# Null state of odd dot chains and the straddling scheme

A chain with an odd number of resonant sites has a zero-energy state that can be moved from one end to the other by changing the two outer couplings. Strong inner couplings keep its weight in the interior small. This page derives the state, the interior population and a bound on the transfer error, then evaluates them for a model Si/SiGe spin bus.

## Premises and conventions

- One electron occupies a line of $N$ dots, with one orbital $|j\rangle$ per dot. The orbitals are orthonormal and degenerate, and their common energy is set to zero.
- Tunnelling links nearest neighbours only. The couplings $\Omega_{j,j+1}$ are real and non-negative angular frequencies, and the full off-diagonal matrix element is $\hbar\Omega_{j,j+1}$, without a factor 1/2:

$$H=\hbar K,\qquad K=\sum_{j=1}^{N-1}\Omega_{j,j+1}\big(|j\rangle\langle j+1|+|j+1\rangle\langle j|\big).$$

- Tunnelling does not act on the spin, and the spin Hamiltonian $H_s$ is the same in every dot. The total Hamiltonian is then $H\otimes 1+1\otimes H_s$. An initial product of orbital and spin states stays a product, so the orbital motion can be treated alone.
- The evolution is coherent: $i\dot\psi=K\psi$.

## Step 1: the null state for odd N

Let all couplings be nonzero. The equation $Kc=0$ reads, row by row,

$$\Omega_{12}c_2=0,\qquad \Omega_{j-1,j}c_{j-1}+\Omega_{j,j+1}c_{j+1}=0\ \ (1<j<N),\qquad \Omega_{N-1,N}c_{N-1}=0.$$

The first row gives $c_2=0$. The rows with odd $j$ link even-numbered amplitudes, so they give $c_4=0$, $c_6=0$ and so on. For odd $N$ the last row concerns the even site $N-1$ and is already satisfied. The rows with $j=2k$ remain:

$$c_{2k}=0,\qquad \frac{c_{2k+1}}{c_{2k-1}}=-\frac{\Omega_{2k-1,2k}}{\Omega_{2k,2k+1}}.$$

One constant, $c_1$, is free. The null state is therefore unique up to normalisation and phase.

## Step 2: no null state for even N

For even $N$ the same argument removes all even-numbered amplitudes. The last row now gives $c_{N-1}=0$ on an odd site, and the rows with even $j$, read downwards from $j=N-2$, remove all other odd-numbered amplitudes. Only $c=0$ is left.

The determinant confirms this. Expanding along the last row gives $\det K_N=-\Omega_{N-1,N}^2\det K_{N-2}$, and with $\det K_0=1$

$$\det K_N=(-1)^{N/2}\prod_{k=1}^{N/2}\Omega_{2k-1,2k}^2\neq0 .$$

## Step 3: straddling couplings

Write $\Omega_A=\Omega_{12}$ and $\Omega_B=\Omega_{N-1,N}$ for the outer couplings, and hold every inner coupling at $\Omega_S>0$. For five sites the recursion gives $c_3=-(\Omega_A/\Omega_S)c_1$ and $c_5=(\Omega_A/\Omega_B)c_1$. Multiplying by $\Omega_B$ yields the unnormalised state

$$v=\Big(\Omega_B,\;0,\;-\frac{\Omega_A\Omega_B}{\Omega_S},\;0,\;\Omega_A\Big).$$

The norm of the end pair is $\sqrt{\Omega_A^2+\Omega_B^2}$. The magnitude of the middle amplitude relative to it is

$$r=\frac{\Omega_A\Omega_B}{\Omega_S\sqrt{\Omega_A^2+\Omega_B^2}} .$$

For $N=2m+1$ with $m\ge2$, each inner step between odd sites multiplies the amplitude by $-1$. The $m-1$ interior odd sites thus all have relative magnitude $r$, and the last amplitude is $(-1)^m\Omega_A$. The interior population of the normalised null state is

$$P_{\rm int}=\frac{(m-1)r^2}{1+(m-1)r^2}.$$

## Step 4: moving the state

Choose the outer couplings as

$$\Omega_A=\Omega_0\sin\theta,\qquad \Omega_B=\Omega_0\cos\theta,\qquad \theta=\frac{\pi t}{2T},\quad 0\le t\le T .$$

The coupling at the empty end is on first. With $\kappa=\Omega_0/(2\Omega_S)$ one finds $r=\kappa\sin2\theta$, and the normalised five-site null state is

$$D(\theta)=\frac{1}{n}\big(\cos\theta,\,0,\,-\kappa\sin2\theta,\,0,\,\sin\theta\big),\qquad n=\sqrt{1+\kappa^2\sin^22\theta}.$$

It runs from $|1\rangle$ at $\theta=0$ to $|5\rangle$ at $\theta=\pi/2$. At these two endpoints one outer dot is isolated and the other four form an even chain, which has no null state by Step 2. The null state is thus unique there too.

The plot below shows the populations of the odd dots in $D(\theta)$ during the ramp for $\Omega_S=\Omega_0$, and that of the middle dot also for $\Omega_S=5\Omega_0$. The weight passes from dot 1 to dot 5, while the middle dot fills and empties again, with its maximum halfway through the ramp. The stronger inner coupling keeps the middle dot nearly empty throughout.

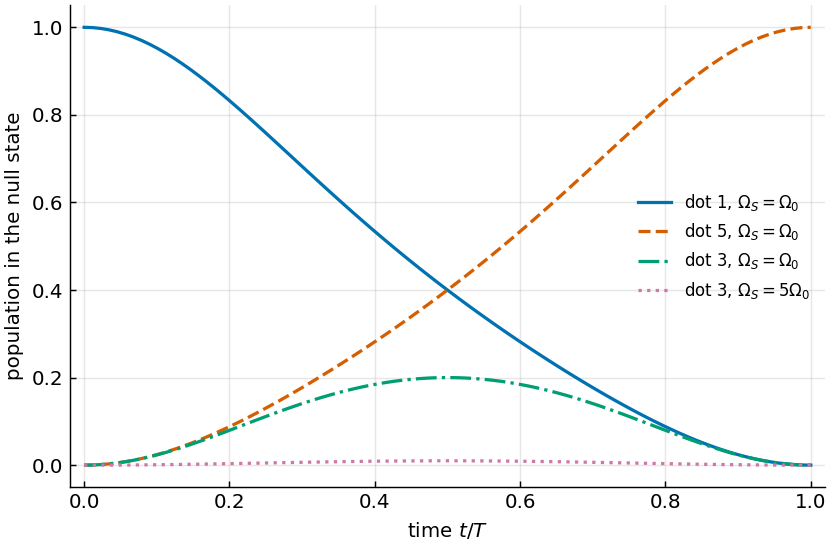

The middle population is largest at $\theta=\pi/4$:

$$P_3^{\max}=\frac{\kappa^2}{1+\kappa^2}=\frac{\Omega_0^2}{4\Omega_S^2+\Omega_0^2}.$$

At $\Omega_S=\Omega_0$ this is 1/5. For general $N$, keeping $P_{\rm int}\le p$ throughout the ramp, with $0<p<1$, requires

$$\frac{\Omega_S}{\Omega_0}\ge\frac12\sqrt{\frac{(m-1)(1-p)}{p}} .$$

## Step 5: a bound on the transfer error

Let $a(t)=\langle D|\psi\rangle$ with $\psi(0)=|1\rangle$, so $a(0)=1$. A prime denotes $d/d\theta$. Since $K$ is Hermitian and $KD=0$,

$$\dot a=\dot\theta\langle D'|\psi\rangle-i\langle D|K\psi\rangle=\dot\theta\langle D'|\psi\rangle .$$

Now look for a vector $x$ with $Kx=D'$. As $D'$ lives on odd sites, take $x=(0,X_2,0,X_4,0)/\Omega_0$. Rows 1 and 5 are $\sin\theta\,X_2=D_1'$ and $\cos\theta\,X_4=D_5'$. Using $n'=2\kappa^2\sin2\theta\cos2\theta/n$, they give

$$X_2=-\frac1n-\frac{4\kappa^2\cos^2\theta\cos2\theta}{n^3},\qquad X_4=\frac1n-\frac{4\kappa^2\sin^2\theta\cos2\theta}{n^3}.$$

Row 3 requires $(X_2+X_4)/(2\kappa)=D_3'$. Both sides equal $-2\kappa\cos2\theta/n^3$, so it holds. Since $n\ge1$, the expressions are smooth on the whole ramp, endpoints included.

It follows that $\langle D'|\psi\rangle=\langle x|K\psi\rangle=i\langle x|\dot\psi\rangle$. With constant $\dot\theta$, integration by parts gives

$$a(t)-1=i\dot\theta\Big[\langle x|\psi\rangle\Big]_0^t-i\dot\theta^2\int_0^t\langle x'|\psi\rangle\,dt' .$$

Take absolute values with $\|\psi\|=1$. At an intermediate angle, $\|x(\theta)\|\le\|x(\pi/2)\|+\int_\theta^{\pi/2}\|x'\|d\theta'$. Hence, at every time during the ramp,

$$|a(t)-1|\le\varepsilon=\frac{\pi C}{2\Omega_0T},\qquad C=2\sqrt{1+(1+4\kappa^2)^2}+\int_0^{\pi/2}\sqrt{X_2'^2+X_4'^2}\,d\theta .$$

The first term of $C$ is the sum of the two endpoint norms, which are equal. For $\varepsilon<1$ this has three consequences:

1. **Transfer.** The final population of dot 5 is at least $(1-\varepsilon)^2$.
2. **Even dots.** $D$ has no weight there, so their total population never exceeds $1-|a|^2\le1-(1-\varepsilon)^2$.
3. **Middle dot.** Its population never exceeds $\big(\sqrt{P_3^{\max}}+\sqrt{1-(1-\varepsilon)^2}\big)^2$, by the triangle inequality.

As $\kappa\to0$, $X_2\to-1$ and $X_4\to1$ with vanishing derivatives. Then $C\to2\sqrt2$ and $\varepsilon\to\sqrt2\,\pi/(\Omega_0T)$. Raising $\Omega_S$ at fixed $\Omega_0$ empties the middle dot of the null state while the error bound stays finite.

## Numerical illustration: a five-dot spin bus

Take a model Si/SiGe array that meets the premises above, with one non-degenerate orbital per dot apart from spin. The assumed peak outer coupling is $\hbar\Omega_0=$ 0.01 meV and the assumed inner coupling is $\hbar\Omega_S=$ 0.05 meV. The ramp lasts $T=$ 100 ns.

| Quantity | Value |
|---|---|
| $\kappa=\Omega_0/(2\Omega_S)$ | 0.100 |
| $P_3^{\max}$ of the null state | 0.00990 |
| $\Omega_0T$ | 1520 |
| $C$ | 2.98 |
| $\varepsilon$ | 0.00308 |
| Lower bound on final population of dot 5 | 0.9938 |
| Upper bound on total population of dots 2 and 4 | 0.00615 |
| Upper bound on population of dot 3 | 0.0317 |

These are results for the model array. Because the orbital and spin states remain a product, an electron found in dot 5 at time $T$ carries the spin state $e^{-iH_sT/\hbar}|\chi\rangle$, where $|\chi\rangle$ is the initial spin state and $H_s$ is constant in time.